# Tungsten oxide that grows and volatilises at once: how does it respond?

**Question.** A planar tungsten line is exposed to an oxidant and a fluorinating gas together. WO₃ grows by diffusion through itself, while its outer surface leaves as an oxyfluoride. One condition is changed. Which way, and by how much, do the oxide thickness, the settling time and the metal loss respond?

## Premises and conventions

- Overall reactions of the model:
$$2\,\mathrm{W}+3\,\mathrm{O_2}\rightarrow 2\,\mathrm{WO_3},\qquad \mathrm{WO_3}+2\,\mathrm{HF}\rightarrow \mathrm{WO_2F_2}+\mathrm{H_2O}.$$
- $x$ is the oxide thickness and $t$ the time. Oxygen crosses the oxide with quasi-steady flux $J=D\,\Delta C/x$. Here $D$ is its diffusivity and $\Delta C$ the fixed difference in mobile oxygen atoms per volume between the two faces.
- $N$ is the number of oxygen atoms bound per volume of oxide. The growth rate is $J/N=B/(2x)$, with $B=2D\,\Delta C/N$. Without removal, a bare surface gives $x^2=Bt$.
- Removal takes oxide thickness at a constant rate $v$, independent of $x$. It leaves $D$ and $\Delta C$ unchanged.
- $\Omega$ is the oxide volume per W atom divided by the metal volume per W atom. Growth of oxide by $\mathrm dx$ consumes metal of depth $\mathrm dx/\Omega$.

Assumed parameters of the model: $B=$ 0.16 nm²/s, $v=$ 0.02 nm/s, $\Omega=$ 3.3. The first two hold at 500 K. All numbers below are the model's.

## The result

Growth minus removal:
$$\frac{\mathrm dx}{\mathrm dt}=\frac{B}{2x}-v .$$

The right side vanishes at
$$x_s=\frac{B}{2v}.$$

A thinner layer grows and a thicker one shrinks, so $x_s$ is stable. The slope of the right side at $x_s$ is $-2v^2/B$. Small deviations therefore decay as $e^{-t/\tau}$, with
$$\tau=\frac{x_s}{v}=\frac{B}{2v^2}.$$

**From a bare surface.** Separate the variables:
$$\frac{x\,\mathrm dx}{x_s-x}=v\,\mathrm dt\quad\Rightarrow\quad vt=-x-x_s\ln\!\left(1-\frac{x}{x_s}\right).$$

**From any start.** Set $y=x/x_s$, $s=t/\tau$ and $w=y-1$. Then
$$\frac{\mathrm dw}{\mathrm ds}=-\frac{w}{1+w}\quad\Rightarrow\quad w\,e^{w}=w_0\,e^{w_0-s},$$
where $w_0$ is the starting value. Since $w\ge-1$, the principal branch $W_0$ of the Lambert function applies:
$$x(t)=x_s\left[1+W_0\!\left(w_0\,e^{\,w_0-t/\tau}\right)\right].$$
The bare surface has $w_0=-1$.

**Metal loss.** Let $m$ be the depth of metal consumed since $t=0$. Oxide formed equals oxide gained plus oxide removed:
$$m(t)=\frac{x(t)-x(0)+vt}{\Omega}.$$

At steady state $x$ is constant, and $m$ still rises at the rate $v/\Omega$. The outer surface lies at height $x-m$ above a fixed reference, so it recedes at the same rate. A constant thickness is a moving layer, not a stopped reaction.

**Base case.** $x_s=$ 4 nm, $\tau=$ 200 s, steady recession $v/\Omega=$ 0.00606 nm/s.

## Change 1: removal doubled under a settled layer

**Reasoning.** The layer sits at $x_s$ when $v$ becomes $2v$.

- Removal now exceeds growth, so the oxide thins.
- Thinner oxide passes more oxygen, so growth rises until it equals $2v$. This happens at half the thickness.
- $\tau$ scales as $1/v^2$ and falls to a quarter.
- Metal recession does not jump. It follows $B/(2x\Omega)$, and $x$ is continuous. It starts at its old value and climbs to twice that value.

**Calculation.** The new steady thickness is 2 nm and the new settling time 50 s. In the new units the start is $y_0=2$, so $w_0=1$. After 50 s,
$$x=\frac{x_s}{2}\left[1+W_0\!\left(e^{1-4t/\tau}\right)\right]$$
gives 3.13 nm.

The metal consumed since the change is 0.344 nm. The old steady rate would give 0.303 nm, and the new one 0.606 nm.

At long times $x\to x_s/2$, hence
$$m\to\frac{2v}{\Omega}\,(t-\delta),\qquad \delta=\frac{x_s/2}{2v}=\frac{\tau}{4}.$$
The metal loss lags the step in removal by 50 s.

## Change 2: growth constant doubled, bare start

**Reasoning.** With $D$ fixed, doubling $\Delta C$ doubles $B$.

- The oxide must be twice as thick before its growth falls to $v$. So $x_s$ doubles.
- $\tau$ doubles too: a thicker layer has to be built against the same removal.
- The steady recession $v/\Omega$ does not change. Removal sets it.
- Extra metal is spent once, to build the thicker layer. The two runs share the same $vt$, so the extra loss is the thickness difference divided by $\Omega$. It tends to $x_s/\Omega$, with $x_s$ the old value.

**Calculation.** After 600 s from a bare surface:

| Quantity | $B$ | $2B$ |
|---|---|---|
| Steady thickness (nm) | 4 | 8 |
| Settling time (s) | 200 | 400 |
| Thickness reached (nm) | 3.93 | 7.28 |
| Metal consumed (nm) | 4.83 | 5.84 |

The thickness ratio is 1.86, below 2, because the thicker layer is further from its steady state. The extra metal is 1.02 nm, on its way to 1.21 nm.

## Change 3: removal doubled in a short exposure

**Reasoning.** The ratio of removal to growth is
$$\frac{v}{B/(2x)}=\frac{x}{x_s}.$$
For $x\ll x_s$ removal is a small correction, so doubling it cannot halve the thickness. The size follows from expanding the bare-surface solution:
$$s=\frac{y^2}{2}+\frac{y^3}{3}+\dots\quad\Rightarrow\quad y=\sqrt{2s}-\frac{2}{3}s+\dots$$
In physical units,
$$x=\sqrt{Bt}-\frac23\,vt+\dots,\qquad m=\frac{1}{\Omega}\left(\sqrt{Bt}+\frac13\,vt+\dots\right).$$

To this order, doubling $v$ lowers the thickness by $\tfrac23vt$ and raises the metal loss by $vt/(3\Omega)$. Of the additional oxide removed, two thirds appear as a thinner layer. One third is replaced by faster growth.

**Calculation.** After 10 s:

| Quantity | $v$ | $2v$ | Change, full solution | Change, expansion |
|---|---|---|---|---|
| Thickness (nm) | 1.14 | 1.01 | −0.122 | −0.133 |
| Metal consumed (nm) | 0.405 | 0.428 | 0.0237 | 0.0202 |

The thickness falls by 10.7 percent. The same doubling halves a settled layer.

Removal is a small correction only while $x\ll x_s$, as the thickness grown from a bare surface shows when plotted against time for $v=$ 0.02 nm/s and for $2v$, with $B=$ 0.16 nm²/s held fixed. At short times both curves lie close to $\sqrt{Bt}$, the growth without removal. Later they separate, the one for $2v$ first, and level off at $x_s$ and $x_s/2$.

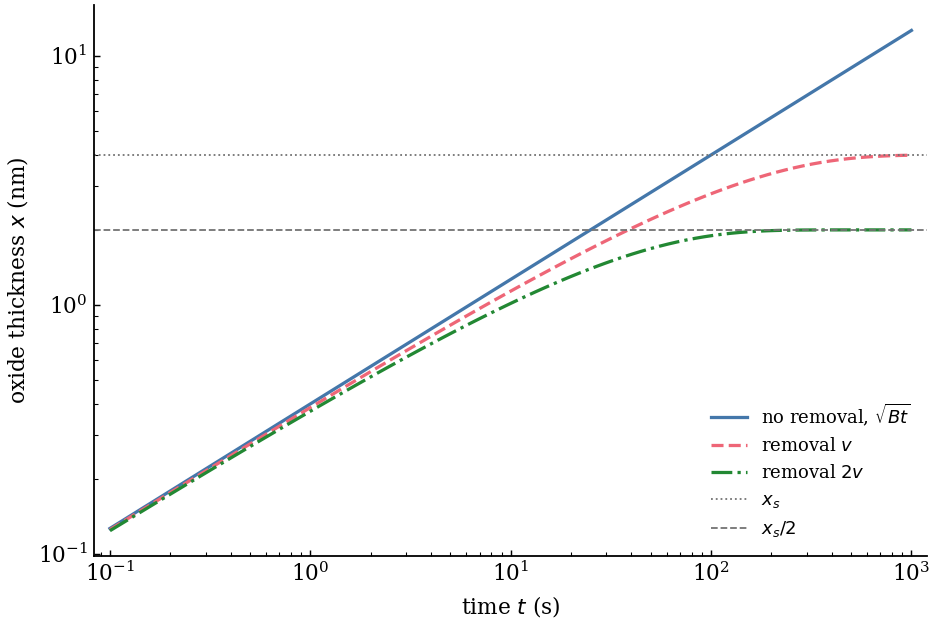

## Change 4: temperature raised

**Reasoning.** Let $B\propto e^{-E_B/kT}$ and $v\propto e^{-E_v/kT}$, with $k$ the Boltzmann constant and $\Omega$ fixed. Then
$$\frac{\mathrm d\ln x_s}{\mathrm dT}=\frac{E_B-E_v}{kT^2},\qquad
\frac{\mathrm d\ln\tau}{\mathrm dT}=\frac{E_B-2E_v}{kT^2}.$$

- Heating thickens the settled layer if $E_B>E_v$, and thins it if $E_B<E_v$.
- Heating shortens the settling time if $E_B<2E_v$.
- Metal recession follows $v$ and rises for any positive $E_v$.

Take the assumed energies $E_B=$ 1.0 eV and $E_v=$ 0.7 eV. They satisfy $E_v<E_B<2E_v$: the layer becomes thicker and also settles sooner.

**Calculation.** From 500 K to 520 K, $B$ rises by the factor 2.44 and $v$ by 1.87. Hence:

- $x_s$ goes from 4 to 5.23 nm, a factor 1.31.
- $\tau$ goes from 200 to 140 s, a factor 0.700.
- Steady recession goes from 0.00606 to 0.0113 nm/s, a factor 1.87.

A thicker oxide here accompanies faster metal loss. Thickness alone does not tell the recession rate.

## Change 5: thick oxide at the start

**Reasoning.** The line starts with oxide of thickness $x_0>x_s$ instead of a bare surface. Neither $B$ nor $v$ changes, so $x_s$, $\tau$ and the final recession rate stay the same.

The oxide now thins towards $x_s$. Metal is nevertheless consumed from the first moment, because $B/(2x)$ is positive at every finite thickness. Early growth is slower than on the bare line. At long times both layers reach $x_s$, and the balance for $m$ gives a saving of $x_0/\Omega$.

**Calculation.** With $x_0=$ 10 nm, after 600 s:

- The oxide has thinned to 5.03 nm.
- Removal has taken $vt=$ 12 nm of oxide, more than the net thinning of 4.97 nm. The difference, 7.03 nm, is new oxide.
- This new oxide has cost 2.13 nm of metal, against 4.83 nm from the bare start.
- The saving is 2.69 nm so far and tends to 3.03 nm.

## Change 6: growth constant and removal both doubled

**Reasoning.** $x_s$ depends on the ratio $B/v$ and stays. $\tau=x_s/v$ halves. Recession doubles.

**Calculation.** The thickness remains 4 nm, the settling time becomes 100 s and the recession 0.0121 nm/s. Two settled layers of equal thickness can thus hide different rates of metal loss.

## Responses of the settled layer

Multiply $B$ by $b$ and $v$ by $a$. The factors are

| Change | Thickness | Settling time | Metal recession |
|---|---|---|---|
| General | $b/a$ | $b/a^2$ | $a$ |
| $v$ doubled | 1/2 | 1/4 | 2 |
| $B$ doubled | 2 | 2 | 1 |
| Both doubled | 1 | 1/2 | 2 |
| Heating, assumed energies | 1.31 | 0.700 | 1.87 |
| Thick starting oxide | 1 | 1 | 1 |

The starting oxide drops out of this table but stays in the accumulated metal loss, through $x(0)$ in the balance for $m$.